Doubling convergence of Sancho–Rubio decimation

Sancho–Rubio decimation computes the Green's function at the end of a semi-infinite periodic stack, such as a contact lead or the crystal beneath a semiconductor surface. We derive the recursion, show that n steps include 2ⁿ layers, and find the number of steps needed for a given tolerance. We then apply the result to the end state of a dimerised chain.

1. Premises

The stack consists of layers j = 0, 1, 2, … with period a. Each layer holds M orthonormal orbitals. The one-electron Hamiltonian H is real and symmetric, and it couples neighbouring layers and no others. Its M × M blocks are

H[0,0] = εˢ₀,  H[j,j] = ε₀ for j ≥ 1,  H[j,j+1] = α₀,  H[j+1,j] = β₀ = α₀ᵀ.

The superscript s marks the surface, ᵀ is the transpose, and the subscript counts decimation steps. The energy is z = E + iη with a broadening η > 0, and the Green's function is G = (z − H)⁻¹. A scalar added to a matrix stands for that multiple of the unit matrix. The norm ‖·‖ is the largest singular value.

Any part of the stack, cut loose from the rest, has a Hermitian Hamiltonian and therefore a real spectrum. By the spectral theorem its Green's function exists and has norm at most 1/η, and the same limit holds for each of its blocks. We call this the resolvent bound.

Write G[j] for the block of G in row j and column 0, which is the response of layer j to a unit source on layer 0. Column 0 of (z − H)G = 1 reads

(z − εˢ₀)G[0] − α₀G[1] = 1,  (1)

(z − ε₀)G[j] − β₀G[j−1] − α₀G[j+1] = 0 for j ≥ 1.  (2)

The quantity we want is the surface block G[0].

2. Eliminating alternate layers

Suppose that after n steps the remaining layers are the multiples of N = 2ⁿ, and that they obey

(z − εˢₙ)G[0] − αₙG[N] = 1,  (3)

(z − εₙ)G[j] − βₙG[j−N] − αₙG[j+N] = 0 for j = N, 2N, …  (4)

For n = 0 these are (1) and (2). Define gₙ = (z − εₙ)⁻¹ and solve (4) at the odd multiples of N:

G[j] = gₙ(βₙG[j−N] + αₙG[j+N]).

An even multiple j ≥ 2N has two such neighbours. Substituting both into its equation gives

(z − εₙ)G[j] − βₙgₙ(βₙG[j−2N] + αₙG[j]) − αₙgₙ(βₙG[j] + αₙG[j+2N]) = 0.

The surface layer has one such neighbour, so (3) becomes

(z − εˢₙ)G[0] − αₙgₙ(βₙG[0] + αₙG[2N]) = 1.

Collecting terms restores the form of (3) and (4), with spacing 2N and

αₙ₊₁ = αₙgₙαₙ,
βₙ₊₁ = βₙgₙβₙ,
εₙ₊₁ = εₙ + αₙgₙβₙ + βₙgₙαₙ,
εˢₙ₊₁ = εˢₙ + αₙgₙβₙ.  (5)

This is the Sancho–Rubio recursion. To see that gₙ exists, cut loose layers 1 to 2N − 1 and place a unit source on the middle layer N. The first n steps eliminate the source-free layers as before and leave (z − εₙ)X = 1 for the response X of the middle layer. Thus gₙ is a block of that segment's Green's function, which exists by the resolvent bound.

Transposing (5) shows by induction that εₙ stays symmetric and that βₙ = αₙᵀ. The two couplings therefore have equal norms.

3. After n steps, 2ⁿ layers are included

Dropping the remaining coupling in (3) defines the estimate

Γₙ = (z − εˢₙ)⁻¹.

Equation (3) is a combination of the original equations of layers 0 to N − 1, with the responses of layers 1 to N − 1 eliminated. Setting G[N] = 0 in those original equations turns them into the equations of an isolated slab of N layers. Hence Γₙ is the surface block of the Green's function of a slab of 2ⁿ layers.

Multiplying (3) from the left by Γₙ gives the error of the estimate:

G[0] − Γₙ = ΓₙαₙG[N].  (6)

4. How fast the couplings fall

Let b be the first diagonal block of the Green's function of the half-stack j ≥ 1, cut loose from layer 0. Equations (2) describe this half-stack driven by the source β₀G[0] on its first layer, so G[1] = bβ₀G[0]. The stack beyond any other layer is an identical half-stack, and therefore

G[j+1] = T G[j],  T = bβ₀.  (7)

The block G[0] is invertible, because (1) now reads (z − εˢ₀ − α₀T)G[0] = 1. Insert (7) into (4) at j = N and cancel G[0]:

βₙ = KₙT^N,  Kₙ = z − εₙ − αₙT^N.  (8)

To bound Kₙ, place a unit source on layer N of the half-stack j ≥ 1. Decimation and (7) leave KₙX = 1 for the response of that layer, so the resolvent bound gives ‖Kₙ⁻¹‖ ≤ 1/η. Eliminating instead the whole part on each side of layer N in one move gives a second expression for the same matrix:

Kₙ = z − ε₀ − β₀b′α₀ − α₀bβ₀.

Here b′ is the last diagonal block of the Green's function of layers 1 to N − 1, taken as zero for N = 1. The resolvent bound applied to b and b′ yields ‖Kₙ‖ ≤ C, with C = ‖z − ε₀‖ + 2‖α₀‖²/η. Using both limits in (8),

η‖T^N‖ ≤ ‖βₙ‖ ≤ C‖T^N‖.  (9)

Neither η nor C depends on n, so the powers of T set the rate.

If Tu = λu with λ ≠ 0, the sequence λʲu solves (2), which means

(z − ε₀ − α₀λ − β₀/λ)u = 0.  (10)

This is the Bloch equation with λ = exp(ika) and a complex wave number k. The columns of G are square-summable because G has finite norm, so Tʲ tends to zero and |λ| < 1. Conversely, a solution of (10) with |λ| < 1 is the square-summable response of the half-stack to the source β₀u, so it obeys Tu = λu. The non-zero eigenvalues of T are therefore the Bloch factors of the decaying waves.

From here on λ is the eigenvalue of largest modulus. We assume that it is non-zero and that T is diagonalisable. Then ‖T^N‖ lies between |λ|^N and a fixed multiple of |λ|^N, and (9) becomes

‖αₙ‖ = ‖βₙ‖ = Pₙ t |λ|^(2ⁿ).  (11)

Here t is a fixed reference energy, and the prefactor Pₙ lies between two positive bounds independent of n. Each step squares the factor |λ|^(2ⁿ), which is the doubling convergence.

In (6), G[N] = T^N G[0] supplies a second factor |λ|^N, while ‖Γₙ‖ ≤ 1/η. The error of the Green's function is thus at most a constant times |λ|^(2N).

5. The number of steps

We stop when ‖αₙ‖ ≤ δt, where δ is a small dimensionless tolerance. Define the decay length ℓ, counted in layers, by |λ| = exp(−1/ℓ). Taking logarithms in (11) turns the stopping rule into

2ⁿ ≥ ℓ ln(Pₙ/δ).  (12)

Let E lie inside a band E(k), at the real wave number k₀. Assume that every band crossing at this energy is non-degenerate and has a non-zero group velocity v = (1/ħ)dE/dk. The band is then analytic near k₀, and to first order in η the condition E(k) = z reads

ħv(k − k₀) = iη,  so  k = k₀ + iη/(ħv).

The decaying waves are those with v > 0, and for them

|λ| = exp(−ηa/(ħv)),  ℓ = ħv/(ηa).  (13)

Waves that already decay at η = 0 keep a finite decay length as η → 0. For small η the largest |λ| therefore belongs to the largest group velocity at E, and v denotes that velocity.

Insert (13) into (12) and take |ln Pₙ| ≪ ln(1/δ). The number of steps is then the following value, rounded up:

n ≈ log₂[(ħv/(ηa)) ln(1/δ)].  (14)

Keeping the prefactor would add log₂[1 + ln Pₙ/ln(1/δ)] to the right side. By (14), halving η costs one more step, and so does squaring δ. Each step of (5) takes one inversion and six products of M × M matrices, so with dense matrices the work is of order nM³.

In a gap no wave has real k at η = 0. There ℓ stays finite as η → 0, and the count follows from (12).

6. The dimerised chain in closed form

Take a model semiconductor made of a chain of atoms, with one atom per layer. Each atom has two hybrid orbitals of zero energy: A points towards the surface and B away from it. The coupling t₁ joins the two hybrids of one atom, and t₂ joins B to the A of the next atom. We take 0 < t₁ < t₂ and write r = t₁/t₂. The chain ends on an A orbital without a partner, the model's dangling bond. With matrices listed row by row in the order A, B,

ε₀ = εˢ₀ = [[0, t₁], [t₁, 0]],  α₀ = [[0, 0], [t₂, 0]].

Define p = t₁ + t₂λ and q = t₁ + t₂/λ. Equation (10) becomes z u_A = q u_B and z u_B = p u_A, so

z² = pq = t₁² + t₂² + t₁t₂(λ + 1/λ).  (15)

The two roots are reciprocal, and λ is the one inside the unit circle. The matrix T has rank one and the distinct eigenvalues 0 and λ, so it is diagonalisable. For real k, (15) gives E² = t₁² + t₂² + 2t₁t₂ cos ka. The bands cover t₂ − t₁ ≤ |E| ≤ t₂ + t₁, and differentiation gives the speed

v = a t₁t₂ |sin ka|/(ħ|E|).  (16)

Multiplying out (5) shows that it preserves the forms

αₙ = [[0, 0], [τₙ, 0]],
z − εₙ = [[wₙ, −t₁], [−t₁, wₙ]],
z − εˢₙ = [[z, −t₁], [−t₁, wₙ]].

Starting from τ₀ = t₂ and w₀ = z, the two scalars obey

τₙ₊₁ = t₁τₙ²/(wₙ² − t₁²),  wₙ₊₁ = wₙ[1 − τₙ²/(wₙ² − t₁²)].  (17)

To solve (17), note that a Bloch wave of the infinite chain also satisfies (4), with the factor Λ = λ^N between remaining layers. The B row of (4) is wₙu_B = (t₁ + τₙΛ)u_A, with u_B/u_A = p/z. The wave with factor 1/λ gives the same relation with q for p and 1/Λ for Λ. Thus

wₙp = z(t₁ + τₙΛ),  wₙq = z(t₁ + τₙ/Λ).

With ρ = q/p, these two linear equations have the solution

τₙ = t₁(ρ − 1)Λ/(1 − ρΛ²),  wₙ = z t₁(1 − Λ²)/[p(1 − ρΛ²)].  (18)

Since ‖αₙ‖ = |τₙ|, this is (11) with t = t₂ and a prefactor that tends to P = r|ρ − 1|.

The element of Γₙ on the end orbital is γₙ = wₙ/(z wₙ − t₁²). Inserting (18) and using z² = pq, p − t₁ = t₂λ and q − t₁ = t₂/λ gives

γₙ = γ(1 − Λ²)/(1 − ρλ²Λ²),  γ = (1 + rλ)/z.  (19)

Here γ is the limit for the semi-infinite chain, and ρ = q²/z² = (t₂γ/λ)². The relative error is

γₙ/γ − 1 = (ρλ² − 1)Λ²/(1 − ρλ²Λ²),  (20)

which falls as Λ², in agreement with section 4.

Inside a band, p and q become complex conjugates of modulus |E| as η → 0. Then P tends to 2t₁|sin ka|/|E|, which is independent of η, so (14) applies for small δ.

7. The end state

As z → 0, (15) gives λ → −r, and (19) gives γ ≈ (1 − r²)/z. This pole is a state at midgap with weight 1 − r² on the end orbital. Its amplitudes are proportional to (−r)ʲ on the A orbitals and vanish on the B orbitals, since t₁(−r)ʲ + t₂(−r)ʲ⁺¹ = 0.

At z = iη the factor λ is real and ρ is negative. To leading order in η,

ℓ = 1/ln(1/r),  ρ = −[t₂(1 − r²)/(rη)]².

Equation (18) becomes |τₙ| = t₁(1 + |ρ|)|Λ|/(1 + |ρ|Λ²). For small η this expression first grows with N, has its maximum at |Λ| = |ρ|^(−1/2), and then falls as t₂P|Λ|. The prefactor diverges as η → 0, so we keep it in (12):

n ≈ log₂[ln(P/δ)/ln(1/r)],  P ≈ t₂²(1 − r²)²/(rη²).  (21)

At the end state the broadening therefore enters the step count through a double logarithm.

8. Numerical illustration

Assume the model parameters t₁ = 1.5 eV, t₂ = 2.0 eV and a = 0.3 nm. The model has a gap 2(t₂ − t₁) of 1 eV and an end-state weight 1 − r² = 0.4375. Choose η = 1 meV and δ = 10⁻⁸.

At the end state, E = 0, the decay length is 3.48 layers and P = 1.02 × 10⁶. Equation (21) gives 6.81, which rounds up to 7 steps. In the table the couplings come from iterating (17) and the errors from (20).

n    layers    |τₙ|/t₂    |γₙ/γ − 1|
2    4    2.37    1.00
3    8    7.49    1.00
4    16    74.3    0.987
5    32    101    0.00767
6    64    0.0103    7.80 × 10⁻¹¹
7    128    1.04 × 10⁻¹⁰    7.94 × 10⁻²⁷

The coupling grows up to step 5 and first meets the tolerance at step 7. The weight read from the last step, −η Im γ₇ = 0.4375, reproduces 1 − r².

In the upper band of the same chain, at E = 1.0 eV, (16) gives v = 6.62 × 10⁵ m/s. The decay length (13) is 1452 layers and P = 1.45. Equation (14) gives 14.71, which rounds up to 15 steps. In the table the couplings come from (18) and the errors from (20).

n    layers    |τₙ|/t₂    P exp(−N/ℓ)    |γₙ/γ − 1|
12    4096    0.0863    0.0866    0.00515
13    8192    0.00516    0.00516    1.83 × 10⁻⁵
14    16384    1.83 × 10⁻⁵    1.83 × 10⁻⁵    2.31 × 10⁻¹⁰
15    32768    2.31 × 10⁻¹⁰    2.31 × 10⁻¹⁰    3.68 × 10⁻²⁰

The coupling follows the doubling law and first meets the tolerance at step 15.

Reducing η to 0.001 meV lengthens the decay in the band to 1.45 × 10⁶ layers. The count there rises from 15 to 25 steps, while the count at the end state rises from 7 to 8.

How many more steps does a smaller broadening cost? The plot shows (14) at E = 1.0 eV and (21) at E = 0 against η, each with its value rounded up, for the same chain and δ = 10⁻⁸. In the band every halving of η adds one step, whereas at the end state the double logarithm adds only one step over the whole range.

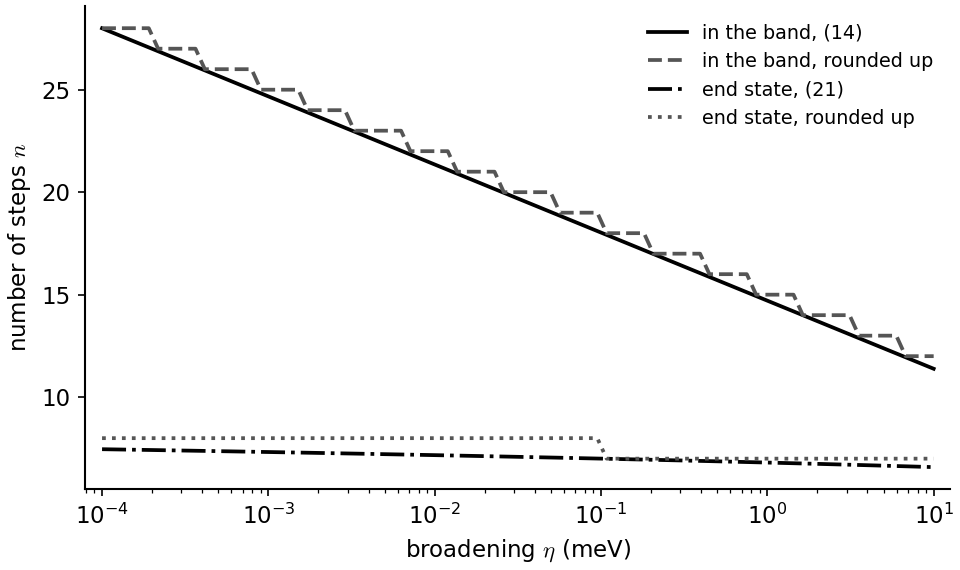

